Dear colleague,

The loss signal of your scanning microwave impedance microscope passes through a maximum as the conductivity under the tip rises, so a reading below the maximum belongs to two conductivities. I derive this from a circuit model, show how your capacitive channel decides between the two, and apply the formulas to a model oxide with a metal–insulator transition.

## Premises

1. The tip is driven at one angular frequency $\omega>0$. Each voltage and current is the real part of a complex amplitude times $e^{i\omega t}$, and amplitudes are peak values. A capacitor then has the admittance $i\omega$ times its capacitance. The response is linear, and the electric field is quasi-static, that is, the gradient of a potential.
2. The tip couples to the sample through a lossless capacitance $C_t>0$. In series with it lies the sample, a conductance $G\ge 0$ in parallel with a capacitance $C_s$, whose far side is grounded.
3. The capacitances $C_t$ and $C_s$ stay fixed while $G$ changes.
4. Your two channels are calibrated to give the real and imaginary parts of the admittance $Y=I/V$ of this network, where $V$ is the tip voltage and $I$ the current into the network. The admittance of the leads and the cantilever has been subtracted. I call $L=\operatorname{Re}Y$ the loss signal.

## The admittance at the tip

Let $V_s$ be the voltage at the node between the coupling capacitance and the sample. By Kirchhoff's current law the same current passes through both:

$$I=i\omega C_t\,(V-V_s)=(G+i\omega C_s)\,V_s. \tag{1}$$

I write $C=C_t+C_s$ and collect the terms in $V_s$, which gives

$$V_s=\frac{i\omega C_t}{G+i\omega C}\,V. \tag{2}$$

Putting this into the last member of (1) and dividing by $V$ yields

$$Y=\frac{i\omega C_t\,(G+i\omega C_s)}{G+i\omega C}. \tag{3}$$

To separate the two channels, multiply numerator and denominator by $G-i\omega C$. The denominator becomes $G^2+\omega^2C^2$. Since $C-C_s=C_t$, the product in the numerator is

$$(G+i\omega C_s)(G-i\omega C)=G^2+\omega^2C_sC-i\omega C_tG.$$

The remaining factor $i\omega C_t$ turns the last term into the real part, so

$$L=\frac{\omega^2C_t^2\,G}{G^2+\omega^2C^2},\qquad \operatorname{Im}Y=\omega C_t\,\frac{G^2+\omega^2C_sC}{G^2+\omega^2C^2}. \tag{4}$$

The capacitances dissipate nothing, so the mean power absorbed is the Joule heat in $G$. The square of a sinusoid averages to half its squared amplitude, and (2) gives

$$P=\tfrac12G\,|V_s|^2=\tfrac12\,\frac{\omega^2C_t^2\,G}{G^2+\omega^2C^2}\,|V|^2=\tfrac12L\,|V|^2. \tag{5}$$

At fixed drive, your loss signal therefore measures the heat deposited in the sample per unit time.

## The loss peak

Differentiate $L$ with respect to $G$, holding the capacitances fixed by premise 3:

$$\frac{dL}{dG}=\omega^2C_t^2\,\frac{\omega^2C^2-G^2}{(G^2+\omega^2C^2)^2}. \tag{6}$$

The derivative is positive for $G<\omega C$ and negative for $G>\omega C$. Hence $L$ has a single maximum, at $G=\omega C$, where the denominator in (4) equals $2\omega^2C^2$. The position and height of the peak are

$$\boxed{G_0=\omega\,(C_t+C_s),\qquad L_{\max}=\frac{\omega\,C_t^2}{2\,(C_t+C_s)}.} \tag{7}$$

Equation (5) explains both flanks. As $G/G_0\to0$, the sample voltage tends to the value $VC_t/C$ set by the capacitive divider. A conductance at fixed voltage dissipates in proportion to $G$, and $L$ approaches $(C_t/C)^2G$. As $G/G_0\to\infty$, the sample voltage tends to zero and the current tends to the value $i\omega C_tV$ set by the coupling capacitance. A conductance at fixed current dissipates in proportion to $1/G$, and $L$ approaches $\omega^2C_t^2/G$. The loss thus vanishes in both the insulating and the perfectly conducting limit.

## Two conductances for one reading

Introduce $x=G/G_0$ and, for $G>0$, $u=\ln x$. Substituting $G=\omega Cx$ in (4) and dividing by $L_{\max}$ gives

$$\frac{L}{L_{\max}}=\frac{2x}{1+x^2}=\frac{2}{e^{-u}+e^{u}}=\frac{1}{\cosh u}. \tag{8}$$

The curve is unchanged by $x\to1/x$, so the peak is symmetric on a logarithmic conductance axis. The frequency and the capacitances set its position and height and leave this shape unchanged.

Suppose you read a loss $L=rL_{\max}$ with $0<r<1$. Equation (8) becomes the quadratic $rx^2-2x+r=0$, whose roots are

$$x_\pm=\frac{1\pm\sqrt{1-r^2}}{r},\qquad x_+x_-=\frac{1-(1-r^2)}{r^2}=1. \tag{9}$$

Both roots are real and positive, and they lie on opposite sides of 1. The two conductances $G_\pm=G_0x_\pm$ give the same loss and obey

$$G_+G_-=G_0^2. \tag{10}$$

At $r=1$ they merge, and a reading with $r>1$ is incompatible with the premises. At half height, $r=1/2$, the roots are $2\pm\sqrt3$. Their ratio is $7+4\sqrt3$, so the full width at half maximum is 1.14 decades of conductance.

To compare two spots of an image that have the same capacitances, subtract their signals using (8):

$$\frac{L(x_2)-L(x_1)}{L_{\max}}=\frac{2\,(x_2-x_1)(1-x_1x_2)}{(1+x_1^2)(1+x_2^2)}. \tag{11}$$

For $x_2>x_1$ the sign is that of $1-x_1x_2$. The better conductor therefore shows the larger loss when $G_1G_2<G_0^2$, and the smaller loss when $G_1G_2>G_0^2$.

## How the capacitive channel decides

At $G=0$, equation (4) gives $\operatorname{Im}Y=\omega C_tC_s/C$. I define the capacitive signal $B$ as the excess of $\operatorname{Im}Y$ over this value. On the common denominator $C(G^2+\omega^2C^2)$, the numerator of the difference is $\omega C_t$ times

$$C\,(G^2+\omega^2C_sC)-C_s\,(G^2+\omega^2C^2)=C_tG^2.$$

It follows that

$$B=\frac{\omega C_t^2}{C}\,\frac{G^2}{G^2+\omega^2C^2}=L_{\max}\,\frac{2x^2}{1+x^2}=L_{\max}\,(1+\tanh u). \tag{12}$$

Because $\tanh u$ increases strictly, $B$ rises from 0 towards $2L_{\max}$ and takes each value in between once. It equals $L_{\max}$ at the loss peak. You should therefore choose $G_-$ when $B<L_{\max}$ and $G_+$ when $B>L_{\max}$. Dividing (12) by (8) gives $B/L=x$, so for $G>0$ the two channels together fix the conductance:

$$G=G_0\,\frac{B}{L}. \tag{13}$$

A real gain factor common to both channels cancels in this ratio.

The identity $\tanh^2u+1/\cosh^2u=1$, applied to (8) and (12), gives

$$L^2+(B-L_{\max})^2=L_{\max}^2. \tag{14}$$

As $G$ grows, your data point in the $(L,B)$ plane runs along a semicircle of radius $L_{\max}$, starting at the origin. A line of constant $L<L_{\max}$, with $L>0$, cuts this semicircle at the two points belonging to $G_\pm$. The rates of motion are

$$\frac{dL}{du}=-L_{\max}\frac{\sinh u}{\cosh^2u},\qquad \frac{dB}{du}=\frac{L_{\max}}{\cosh^2u},\qquad \left(\frac{dL}{du}\right)^2+\left(\frac{dB}{du}\right)^2=L^2, \tag{15}$$

where the last equality uses $1+\sinh^2u=\cosh^2u$. Since $du=dG/G$, a fractional change of conductance moves the point by the distance $L\,|dG|/G$. At the peak the loss has no first-order response to $G$, yet the two channels together respond most strongly there, and the whole response lies in $B$.

If your sample changes $C_s$ along with $G$, premise 3 must be dropped. Equation (1) does not use that premise and gives $1/Y=1/(i\omega C_t)+1/(G+i\omega C_s)$. With $C_t$ known and the full complex $Y$ measured, you then recover both sample parameters from

$$G+i\omega C_s=\left(\frac1Y-\frac1{i\omega C_t}\right)^{-1}. \tag{16}$$

## From conductance to conductivity

To turn $G$ into a conductivity I add two premises about the geometry.

5. The sample is a homogeneous, isotropic half-space $z>0$, grounded at infinity, with real conductivity $\sigma$ and a fixed real relative permittivity $\varepsilon_s$. The surface under the tip is an equipotential disc of radius $a$. Neither conduction current nor displacement current crosses the rest of the surface.
6. A lossless spacer of thickness $d$ and relative permittivity $\varepsilon_d$ separates this disc from a flat tip of the same radius. It acts as a parallel-plate capacitor without fringe field, so $C_t=\varepsilon_0\varepsilon_d\pi a^2/d$, with $\varepsilon_0$ the vacuum permittivity.

With $\phi$ the potential in the sample, the sum of conduction and displacement current densities is $-(\sigma+i\omega\varepsilon_0\varepsilon_s)\nabla\phi$. Charge conservation and Gauss's law make its divergence vanish. The prefactor is uniform, so $\phi$ obeys Laplace's equation.

I use oblate spheroidal coordinates $\xi\ge0$ and $0\le\eta\le1$, with azimuth $\theta$. The distance from the axis is $\rho=a\sqrt{(1+\xi^2)(1-\eta^2)}$ and the depth is $z=a\xi\eta$. The disc is then $\xi=0$, and the rest of the surface is $\eta=0$. These coordinates are orthogonal, with scale factors

$$h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\qquad h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\qquad h_\theta=\rho,$$

so that $h_\eta h_\theta/h_\xi=a(1+\xi^2)$. For a potential that depends on $\xi$ alone, Laplace's equation and its solution with $\phi(0)=V_s$ and $\phi(\infty)=0$ are

$$\frac{d}{d\xi}\left[(1+\xi^2)\frac{d\phi}{d\xi}\right]=0,\qquad \phi=V_s\left(1-\frac2\pi\arctan\xi\right). \tag{17}$$

This potential is independent of $\eta$, so its normal derivative vanishes on the surface outside the disc. It meets all the boundary conditions and, by the uniqueness theorem for Laplace's equation, is the required solution. The current through any surface of constant $\xi$ is

$$I=-(\sigma+i\omega\varepsilon_0\varepsilon_s)\int_0^{2\pi}\!d\theta\int_0^1\!d\eta\;a(1+\xi^2)\frac{d\phi}{d\xi}=4a\,(\sigma+i\omega\varepsilon_0\varepsilon_s)\,V_s.$$

Comparison with (1) identifies

$$G=4a\sigma,\qquad C_s=4a\,\varepsilon_0\varepsilon_s. \tag{18}$$

Thus $G$ is proportional to $\sigma$, while neither capacitance depends on $\sigma$, as premise 3 requires. Dividing $G_0$ by $4a$ gives the conductivity at the peak, and (10) and (13) carry over:

$$\sigma_0=\omega\varepsilon_0\left(\varepsilon_s+\frac{\pi a}{4d}\,\varepsilon_d\right),\qquad \sigma_+\sigma_-=\sigma_0^2,\qquad \sigma=\sigma_0\,\frac BL. \tag{19}$$

These relations hold under premises 1 to 6. Any conductivity that passes continuously through $\sigma_0$ produces the loss peak, and a thicker spacer or a lower frequency moves the peak to a lower conductivity. If $\sigma$ changes continuously and strictly monotonically during a temperature sweep, a loss maximum inside the sweep therefore marks the crossing $\sigma=\sigma_0$, a value that depends on your probe, and does not by itself locate a phase transition.

## A model of vanadium dioxide across its transition

Let a model switching oxide stand for vanadium dioxide across its metal–insulator transition. All of its parameters are assumed, so the results belong to the model and are not data on the real material. I assume $\varepsilon_s$ = 30 throughout, and a uniform conductivity that rises continuously from $\sigma_i$ = 1 S/m in the insulating state to $\sigma_m$ = 1.0 × 10⁵ S/m in the metallic state. For the probe I assume $a$ = 50 nm, $d$ = 2 nm and $\varepsilon_d$ = 4. You drive it at $\omega/2\pi$ = 3 GHz.

Premise 6 gives $C_t$ = 0.139 fF, and (18) gives $C_s$ = 0.0531 fF. By (7) the peak lies at $G_0$ = 3.62 µS and has the height $L_{\max}$ = 0.949 µS. By (19) the corresponding conductivity is $\sigma_0$ = 18.1 S/m, which lies between $\sigma_i$ and $\sigma_m$, so the sweep crosses the peak.

Suppose you read $L$ = 0.3 µS during the sweep. Then $r$ = 0.316, and (9) gives the two roots in the table. The signals in each row follow from (8) and (12).

| State | $\sigma$ (S/m) | $x=\sigma/\sigma_0$ | $L$ (µS) | $B$ (µS) |
|---|---|---|---|---|
| Insulating end | 1.00 | 0.0552 | 0.104 | 0.00576 |
| Lower root | 2.94 | 0.162 | 0.300 | 0.0487 |
| Peak | 18.1 | 1 | 0.949 | 0.949 |
| Upper root | 112 | 6.16 | 0.300 | 1.85 |
| Metallic end | 1.00 × 10⁵ | 5520 | 3.44 × 10⁻⁴ | 1.90 |

Here $\sigma_i\sigma_m>\sigma_0^2$, so by (11) the metallic state shows less loss than the insulating state; the ratio of the insulating to the metallic signal is 304. Every loss reading from the insulating value up to, but excluding, the peak occurs twice in the sweep. This two-valued range extends from $\sigma_i$ to its partner $\sigma_0^2/\sigma_i$ = 328 S/m.

Your reading of 0.3 µS lies in that range and fits two conductivities that differ by a factor of 38.0. The capacitive channel separates them through (19): $B$ = 0.0487 µS means $\sigma$ = 2.94 S/m, and $B$ = 1.85 µS means $\sigma$ = 112 S/m.

You can follow this choice between the two roots in the plot, which shows $L$ from (8) and $B$ from (12) over the sweep from $\sigma_i$ to $\sigma_m$, at 3 GHz and with both capacitances fixed. Your reading of 0.3 µS cuts the loss curve at $\sigma_-$ and $\sigma_+$, which lie symmetrically about the peak at $\sigma_0$ = 18.1 S/m on the logarithmic axis. The capacitive signal rises monotonically towards $2L_{\max}$ and crosses the loss curve at the peak, so it lies below your loss reading at $\sigma_-$ and above it at $\sigma_+$.

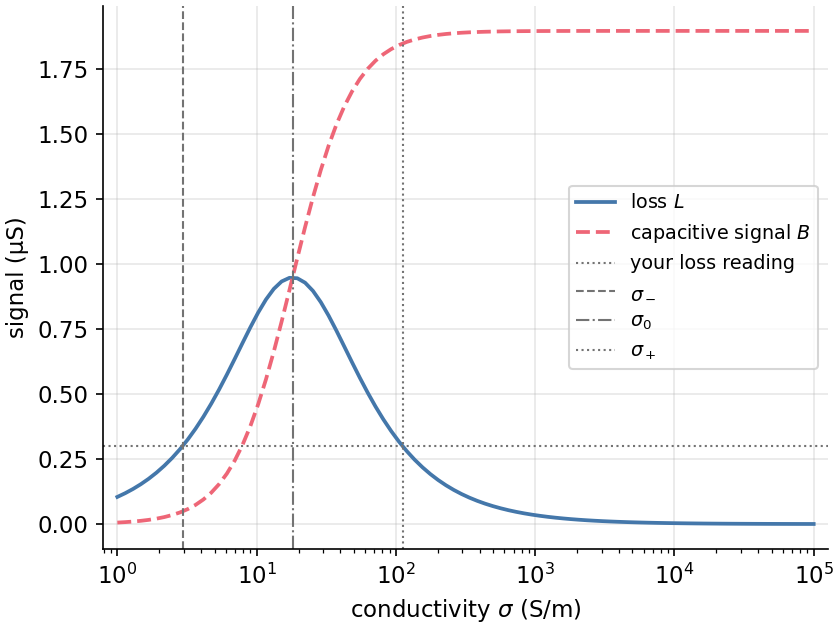

